# The best read window when the spin relaxes

**Student:** I want to read a spin by waiting to see whether the electron leaves the dot. Why not wait as long as possible, so that every spin-up electron gets out?

**Lecturer:** Because spin-down electrons leave too. Here are the premises.

1. At time 0 the dot holds one electron, spin up or spin down. Spin up is the higher level.
2. Spin up tunnels out at rate $a$ and spin down at rate $b$, with $a>b>0$.
3. Spin up relaxes to spin down at rate $W\ge 0$. The reverse process is excluded.
4. All rates are constant and the processes are memoryless.
5. The detector registers every tunnel-out event and nothing else. A "click" means at least one event between 0 and $t$, and a click is read as "up".

Since the first event settles the outcome, whatever refills the dot afterwards is irrelevant. As $t\to\infty$, both spins click with probability 1, so an endless window distinguishes nothing.

**Student:** Then what should I maximise?

**Lecturer:** Let $C_\uparrow(t)$ and $C_\downarrow(t)$ be the click probabilities for the two initial spins. If a fraction $P$ of the shots starts in spin up, the fraction that clicks is

$$PC_\uparrow+(1-P)C_\downarrow=C_\downarrow+P\,(C_\uparrow-C_\downarrow).$$

The slope with respect to $P$ is the visibility, $V=C_\uparrow-C_\downarrow$. With the fidelities $F_\uparrow=C_\uparrow$ and $F_\downarrow=1-C_\downarrow$, this is also $V=F_\uparrow+F_\downarrow-1$.

## The probability of no click

**Student:** For spin up I would write $C_\uparrow=\frac{a}{a+W}\left(1-e^{-(a+W)t}\right)$. Once it relaxes, the electron is lost to me.

**Lecturer:** It is still in the dot, and it can still leave at rate $b$. Your expression omits those clicks. Let $u(t)$ be the probability that an initially spin-up electron is still in the dot with spin up, and $d(t)$ that it is still there with spin down, having never left. With $\Gamma=a+W$,

$$\dot u=-\Gamma u,\qquad \dot d=Wu-bd,\qquad u(0)=1,\quad d(0)=0.$$

The first equation gives $u=e^{-\Gamma t}$. Multiplying the second by $e^{bt}$ gives

$$\frac{d}{dt}\left(e^{bt}d\right)=W e^{-(\Gamma-b)t}.$$

Here $\Gamma-b=(a-b)+W>0$, so we may integrate from 0 to $t$ and divide by $\Gamma-b$:

$$d(t)=\frac{W}{\Gamma-b}\left(e^{-bt}-e^{-\Gamma t}\right).$$

An initially spin-up electron gives no click with probability $u+d$. An initially spin-down electron gives none with probability $e^{-bt}$. Therefore

$$V=(1-u-d)-(1-e^{-bt})=e^{-bt}-e^{-\Gamma t}-d.$$

Insert $d$ and collect the common bracket. Its coefficient is $1-\frac{W}{\Gamma-b}=\frac{a-b}{\Gamma-b}$, so

$$\boxed{V(t)=\frac{a-b}{a+W-b}\left[e^{-bt}-e^{-(a+W)t}\right]}$$

## The optimal window

**Student:** Setting the derivative to zero gives a stationary point. How do I know it is the best window, and not merely a local maximum?

**Lecturer:** Look at the sign of the derivative everywhere:

$$\dot V=\frac{a-b}{\Gamma-b}\left(\Gamma e^{-\Gamma t}-b e^{-bt}\right)
=\frac{(a-b)\,b\,e^{-\Gamma t}}{\Gamma-b}\left(\frac{\Gamma}{b}-e^{(\Gamma-b)t}\right).$$

The factor in front is positive. The last bracket starts at $\Gamma/b-1>0$ and decreases strictly, without lower bound. So $V$ rises up to one time and falls after it. That time is the global maximum:

$$\boxed{t_*=\frac{\ln\left[(a+W)/b\right]}{a+W-b}}$$

At $t_*$ we have $e^{-\Gamma t_*}=(b/\Gamma)e^{-bt_*}$. The bracket in $V$ becomes $e^{-bt_*}(\Gamma-b)/\Gamma$, and

$$\boxed{V_*=\frac{a-b}{a+W}\,e^{-bt_*}=\frac{a-b}{a+W}\left(\frac{b}{a+W}\right)^{b/(a+W-b)}}$$

**Student:** If relaxation makes spin-up electrons slower to click, surely I should wait longer?

**Lecturer:** No, the window gets shorter. Put $x=\Gamma/b>1$. Then

$$b\,t_*=\frac{\ln x}{x-1}=\int_0^1\frac{dy}{1+y(x-1)}.$$

The integrand decreases with $x$ for every $y>0$, so $t_*$ decreases as $W$ grows at fixed $a$ and $b$. Relaxation empties the spin-up population sooner, and what remains after it leaves at the same rate $b$ as an electron that began in spin down.

**Student:** Could the shorter window win back the lost visibility?

**Lecturer:** Not all of it. Write the result as an integral:

$$V(t)=(a-b)\int_0^t e^{-b(t-s)}e^{-(a+W)s}\,ds.$$

Doing the integral returns the boxed $V(t)$. At fixed $t>0$, the integrand falls with $W$ for every $s>0$, so $V(t)$ falls. Now take $W_2>W_1$, with optimal windows $t_2$ and $t_1$:

$$V(t_2;W_2)<V(t_2;W_1)\le V(t_1;W_1).$$

The best visibility therefore decreases with $W$.

## A silicon MOS dot near its valley hotspot

**Student:** Where does the hotspot enter?

**Lecturer:** Through $W$. Take a model silicon MOS dot with two valley states, $v_-$ and $v_+$, separated by $E_v$, and a Zeeman energy $E_Z<E_v$. Near the hotspot, $|v_-,\uparrow\rangle$ and $|v_+,\downarrow\rangle$ are close in energy. Let a real coupling $c$ mix them. Measured from the first state, with $\delta=E_v-E_Z$,

$$H=\begin{pmatrix}0&c\\c&\delta\end{pmatrix},\qquad E_-=\frac{\delta-R}{2},\qquad R=\sqrt{\delta^2+4c^2}.$$

The lower eigenstate is our "spin up". We assume that the upper one is never populated. If the eigenvector is $(p,q)$, the first row gives $cq=E_-p$. The weight of $|v_+,\downarrow\rangle$ is then

$$w=\frac{q^2}{p^2+q^2}=\frac{E_-^2}{c^2+E_-^2}=\frac{E_-}{2E_--\delta}=\frac12\left(1-\frac{\delta}{R}\right),$$

where the third form uses $c^2=E_-(E_--\delta)$, the characteristic equation.

**Student:** And why should a weight turn into a relaxation rate?

**Lecturer:** Assume that the relaxation operator conserves spin and takes $v_+$ to $v_-$ at a rate $\gamma_v$, constant over the small energy shift. Only the $|v_+,\downarrow\rangle$ component then connects to the ground state $|v_-,\downarrow\rangle$. The golden rule squares its amplitude, so $W=w\gamma_v$.

**Student:** But the mixed state contains spin down. Doesn't that spoil the tunnel rate $a$?

**Lecturer:** Assume that either component would tunnel out at rate $a$ at this energy. The electrons left in the reservoir have opposite spins, so the final states are orthogonal and the rates add without interference: $(1-w)a+wa=a$.

Now the numbers. The Zeeman energy is set to 0.29 meV. The assumed model parameters are:

| Parameter | Assumed value |
|---|---|
| Valley splitting $E_v$ | 0.3 meV |
| Coupling $c$ | 0.0005 meV |
| Valley relaxation rate $\gamma_v$ | 10⁶ $\mathrm{s^{-1}}$ |
| Spin-up tunnel rate $a$ | 10000 $\mathrm{s^{-1}}$ |
| Spin-down tunnel rate $b$ | 100 $\mathrm{s^{-1}}$ |

The detuning is $\delta=$ 0.0100 meV, the weight is $w=$ 0.00248, and the relaxation rate is $W=$ 2480 $\mathrm{s^{-1}}$. The formulas then give

- optimal window: $t_*=$ 0.390 ms;
- fidelities: $F_\uparrow=$ 0.801 and $F_\downarrow=$ 0.962;
- visibility: $V_*=$ 0.763.

**Student:** What if I keep the window I calculated without relaxation?

**Lecturer:** With $W=0$ the formula gives 0.465 ms. Used on the relaxing dot, that window yields $V=$ 0.7608, against 0.7629 at the optimum. With the coupling $c$ switched off, this model has no relaxation, and the same window would yield 0.945.

Keeping the window calculated without relaxation means reading the relaxing dot slightly past its peak in $V(t)$. The plot shows $V(t)$ for this dot, with $W=$ 2480 $\mathrm{s^{-1}}$, and for $c=0$, both at $a=$ 10000 $\mathrm{s^{-1}}$ and $b=$ 100 $\mathrm{s^{-1}}$; the vertical lines mark the two optimal windows. Relaxation lowers the peak and moves it to a shorter time, but the curve is so flat there that the longer window costs very little visibility.

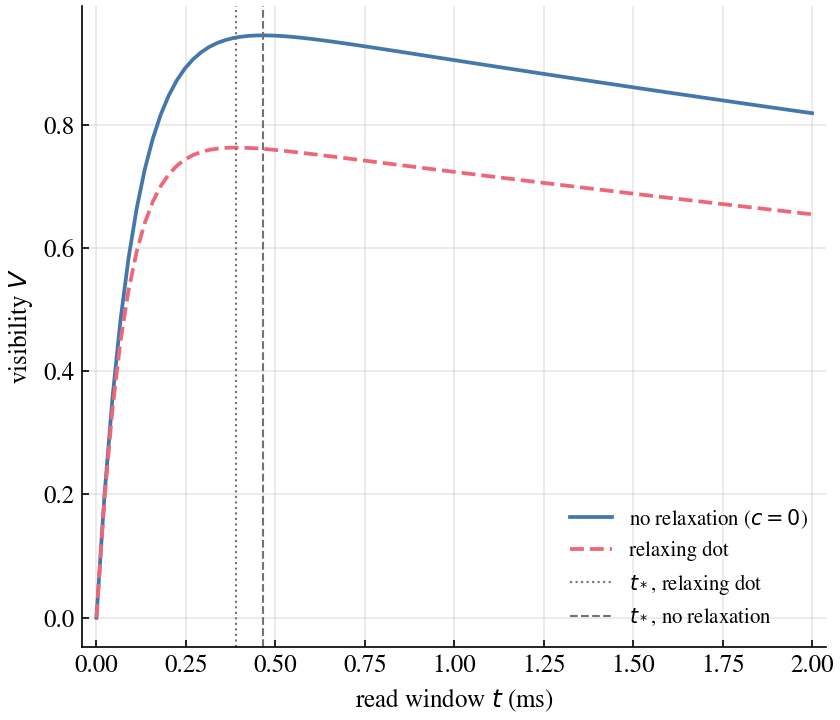

**Student:** So which loss dominates at the optimum?

**Lecturer:** Compare the two factors of $V_*$. The competition between tunnelling and relaxation enters through $(a-b)/(a+W)=$ 0.793, and the spin-down escapes during the window through $e^{-bt_*}=$ 0.962. The first factor is the smaller one. Since $e^{-bt_*}<1$, the visibility stays below $(a-b)/(a+W)$ for any choice of window. To exceed that bound in this model dot at fixed $a$ and $b$, you must reduce $W$, for example by increasing $\delta$: at fixed $c$ and $\gamma_v$, the weight $w$ falls as $\delta$ grows.